\section{Statement and premises}

A slow change of a parameter $\lambda$ alters the energy $E$ of an isolated system. If the motion is ergodic on each energy shell, the phase volume enclosed by the shell is conserved. This page derives that invariant, relates it to the quantum level index, and applies it to a gas and to a trapped cloud.

Let $\Gamma$ denote the canonical coordinates and momenta of a system with $n$ degrees of freedom, and let $d\Gamma$ be the product of all $dq\,dp$, without factors of $\hbar$. The phase volume is
\begin{equation}
\Omega(E,\lambda)=\int d\Gamma\,\Theta\bigl(E-H(\Gamma,\lambda)\bigr),
\label{eq:omega}
\end{equation}
where $\Theta$ is the unit step. The premises are:
\begin{enumerate}
\item $H$ is smooth, and the energy shells $H=E$ met during the change are compact and regular ($\nabla_\Gamma H\neq0$ on them).
\item The parameter follows $\lambda(t)=\Lambda(\tau)$ with $\tau=t/T$, $0\le\tau\le1$ and $\Lambda$ smooth. The slow limit is $T\to\infty$ at fixed $\Lambda$.
\item At each frozen $\lambda$ the motion is ergodic on these shells with respect to the microcanonical measure $\delta(E-H)\,d\Gamma$.
\end{enumerate}

\section{From ergodicity to the invariant}

Along a trajectory, Hamilton's equations cancel the contributions of $\dot q$ and $\dot p$ to $dH/dt$. What remains is
\begin{equation}
\frac{dE}{d\tau}=\Lambda'(\tau)\,\frac{\partial H}{\partial\lambda}\bigl(\Gamma(t),\lambda\bigr).
\label{eq:work}
\end{equation}
In the time $t$, the variables $E$ and $\lambda$ change at rates of order $1/T$, while $\Gamma$ moves over the shell at a rate independent of $T$. At frozen $\lambda$, ergodicity makes the long-time average of $\partial H/\partial\lambda$ equal, for almost every starting point, to
\begin{equation}
\left\langle\frac{\partial H}{\partial\lambda}\right\rangle_{E,\lambda}
=\frac{1}{g}\int d\Gamma\,\delta(E-H)\,\frac{\partial H}{\partial\lambda},
\qquad g=\int d\Gamma\,\delta(E-H).
\label{eq:micro}
\end{equation}
Anosov's averaging theorem, whose conditions are the three premises, carries this over to moving $\lambda$. As $T\to\infty$, the energy converges, in measure over the initial points and uniformly in $\tau$, to the solution of
\begin{equation}
\frac{dE}{d\tau}=\left\langle\frac{\partial H}{\partial\lambda}\right\rangle_{E,\lambda}\Lambda'(\tau).
\label{eq:averaged}
\end{equation}

Differentiating \eqref{eq:omega} under the integral, with $\Theta'=\delta$, gives
\begin{equation}
\frac{\partial\Omega}{\partial E}=g,\qquad
\frac{\partial\Omega}{\partial\lambda}
=-\int d\Gamma\,\delta(E-H)\frac{\partial H}{\partial\lambda}
=-g\left\langle\frac{\partial H}{\partial\lambda}\right\rangle_{E,\lambda}.
\end{equation}
The chain rule and \eqref{eq:averaged} then yield
\begin{equation}
\frac{d\Omega}{d\tau}
=g\left[\frac{dE}{d\tau}-\left\langle\frac{\partial H}{\partial\lambda}\right\rangle_{E,\lambda}\Lambda'(\tau)\right]=0 .
\label{eq:hertz}
\end{equation}
Thus $\Omega(E,\lambda)$ is the adiabatic invariant of Hertz.

\section{The level index}

Take $N$ identical spinless bosons in three dimensions, so $n=3N$, and let $\mathcal N_\hbar(E,\lambda)$ count the symmetric eigenstates with energy up to $E$. Assume a discrete spectrum to which Weyl's law applies:
\begin{equation}
\lim_{\hbar\to0}N!\,(2\pi\hbar)^{3N}\mathcal N_\hbar(E,\lambda)=\Omega(E,\lambda)
\qquad (N,E,\lambda\ \text{fixed}).
\label{eq:weyl}
\end{equation}
For one atom in an isotropic harmonic trap, for example, $(M+1)(M+2)(M+3)/6$ states have at most $M$ quanta. The phase volume at the energy $(M+3/2)\hbar\omega$ gives $(M+3/2)^3/6$, and the ratio of the two tends to 1 as $M\to\infty$.

Assume further that the symmetric levels stay nondegenerate along the path and that the quantum adiabatic theorem applies. For $T\to\infty$ at fixed $\hbar$, a system started in level $j$ ends in level $j$, because levels that do not meet keep their order. Now let $\hbar\to0$ and choose $j$ such that $N!(2\pi\hbar)^{3N}j\to\Omega_0$. Since $\Omega$ is continuous and strictly increasing in $E$, \eqref{eq:weyl} forces $E_j(\lambda)$ to approach the energy at which $\Omega(E,\lambda)=\Omega_0$, for each $\lambda$. Conservation of the level index therefore becomes conservation of $\Omega$ at leading order in $\hbar$.

\section{Ideal gas with quadratic freedoms}

Let $N$ particles move in a volume $V$, with $f$ quadratic variables per particle. The energy is a positive quadratic form in these $fN$ variables $y$. Its coefficients may depend on internal angles of fixed range, but not on position or $V$. Weak interactions supply ergodicity, and their energy is sent to zero after the slow limit. Hard walls are the limit of steep smooth walls, also taken after the slow limit.

The position integrals give $V^N$. Substituting $y=\sqrt E\,\eta$ removes $E$ from the condition $H\le E$ and produces the Jacobian $E^{fN/2}$. Hence
\begin{equation}
\Omega=G\,V^N E^{fN/2},
\end{equation}
with $G$ independent of $E$ and $V$. Taking the power $2/(fN)$ of the constant $\Omega$ gives
\begin{equation}
E\,V^{2/f}=\text{const}.
\label{eq:gas}
\end{equation}

\section{From a harmonic trap to a box}

Consider $N$ atoms of mass $m$ without internal freedoms. With $x_i$ and $p_i$ running over all $3N$ Cartesian components, let $s$ go from 0 to 1 in
\begin{equation}
H_s=\sum_{i=1}^{3N}\left[\frac{p_i^2}{2m}+(1-s)\frac{m\omega^2x_i^2}{2}
+s\,\epsilon\left(\frac{2x_i}{L}\right)^{2k}\right]+\eta W .
\label{eq:trap}
\end{equation}
Here $\epsilon>0$ is an energy scale and $k$ a positive integer. The smooth, bounded term $W$ contains interactions and a static stray potential. We assume that it makes the motion ergodic at every $s$ for small $\eta>0$. The limits are taken in the order $T\to\infty$, $\eta\to0$, $k\to\infty$. The last one turns the final trap into a cube of side $L$ with zero potential inside.

At $\eta=0$, exchanging the order of integration gives
\begin{equation}
\int_0^\infty e^{-\beta E}\,\Omega(E)\,dE=\frac1\beta\int d\Gamma\,e^{-\beta H}.
\label{eq:laplace}
\end{equation}
The right-hand integral is a product of $3N$ equal factors. At $s=0$ each factor is
\begin{equation}
\sqrt{\frac{2\pi m}{\beta}}\sqrt{\frac{2\pi}{\beta m\omega^2}}=\frac{2\pi}{\beta\omega}.
\end{equation}
At $s=1$ each factor is
\begin{equation}
\sqrt{\frac{2\pi m}{\beta}}\;L\,\Gamma\!\left(1+\frac1{2k}\right)(\beta\epsilon)^{-1/(2k)}
\;\longrightarrow\;L\sqrt{\frac{2\pi m}{\beta}}\qquad(k\to\infty).
\end{equation}
The transform of $E^a/\Gamma(a+1)$ is $\beta^{-a-1}$. Inverting \eqref{eq:laplace} and letting $k\to\infty$ at $s=1$ therefore gives
\begin{equation}
\Omega_{\rm h}=\frac{(2\pi E_{\rm h}/\omega)^{3N}}{(3N)!},\qquad
\Omega_{\rm b}=\frac{L^{3N}(2\pi mE_{\rm b})^{3N/2}}{\Gamma(3N/2+1)},
\label{eq:volumes}
\end{equation}
for the harmonic trap and the box. Setting them equal and taking the power $2/(3N)$ gives
\begin{equation}
E_{\rm b}=\frac{2\pi E_{\rm h}^2}{m\omega^2L^2}
\left[\frac{\Gamma(3N/2+1)}{(3N)!}\right]^{2/(3N)} .
\label{eq:finite}
\end{equation}

For large $N$, Stirling's formula $\ln\Gamma(a+1)=a\ln a-a+O(\ln a)$ turns the bracket with its power into
\begin{equation}
\frac{3N}{2\mathrm e}\left(\frac{\mathrm e}{3N}\right)^2=\frac{\mathrm e}{6N},
\end{equation}
up to a factor that tends to 1. Define temperatures by equipartition, $E_{\rm h}=3Nk_BT_{\rm h}$ and $E_{\rm b}=\tfrac32Nk_BT_{\rm b}$. Then
\begin{equation}
k_BT_{\rm b}=\frac{2\pi\mathrm e\,(k_BT_{\rm h})^2}{m\omega^2L^2}.
\label{eq:final}
\end{equation}
At fixed initial state $T_{\rm b}\propto L^{-2}=V^{-2/3}$, in agreement with \eqref{eq:gas} for $f=3$.

The derivation counts atoms classically, so the mean occupation of a phase cell $(2\pi\hbar)^3$ must be small compared with 1. Its largest values, at the lowest one-atom energy of the Boltzmann distribution, are
\begin{equation}
D_{\rm h}=N\left(\frac{\hbar\omega}{k_BT_{\rm h}}\right)^3,\qquad
D_{\rm b}=\frac{N}{L^3}\left(\frac{2\pi\hbar^2}{mk_BT_{\rm b}}\right)^{3/2}
=\mathrm e^{-3/2}D_{\rm h},
\label{eq:occupation}
\end{equation}
where the last step inserts \eqref{eq:final}.

\section{Numerical illustration: a thermal Rb cloud}

Take $N=$ 10⁵ atoms of $^{87}$Rb with mass 86.909 amu in the model trap \eqref{eq:trap}. The initial trap frequency is $\omega/2\pi=$ 50 Hz, the initial temperature is 800 nK, and the final box has side 120 µm.

Equation \eqref{eq:final} gives $T_{\rm b}=$ 736 nK, so the cloud cools. The energy ratio is $E_{\rm b}/E_{\rm h}=T_{\rm b}/(2T_{\rm h})=$ 0.460. The largest occupations from \eqref{eq:occupation} are $D_{\rm h}=$ 0.00270 and $D_{\rm b}=$ 6.02 × 10⁻⁴, both below one hundredth, as classical counting requires. The cloud has done work on the trap while its enclosed phase volume has stayed constant.

The final temperature $T_{\rm b}$ from \eqref{eq:final} is compared with the line $T_{\rm b}=T_{\rm h}$ as the initial temperature varies, for $^{87}$Rb with $\omega/2\pi=$ 50 Hz and $L=$ 120 µm held fixed. The quadratic curve crosses the line at $T_{\rm h}=$ 870 nK: colder clouds, including the one above, cool on the way to the box, and hotter ones warm up.

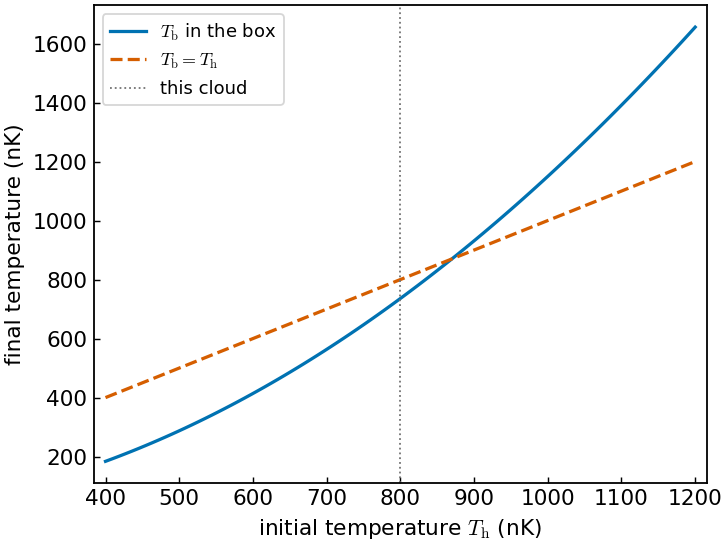

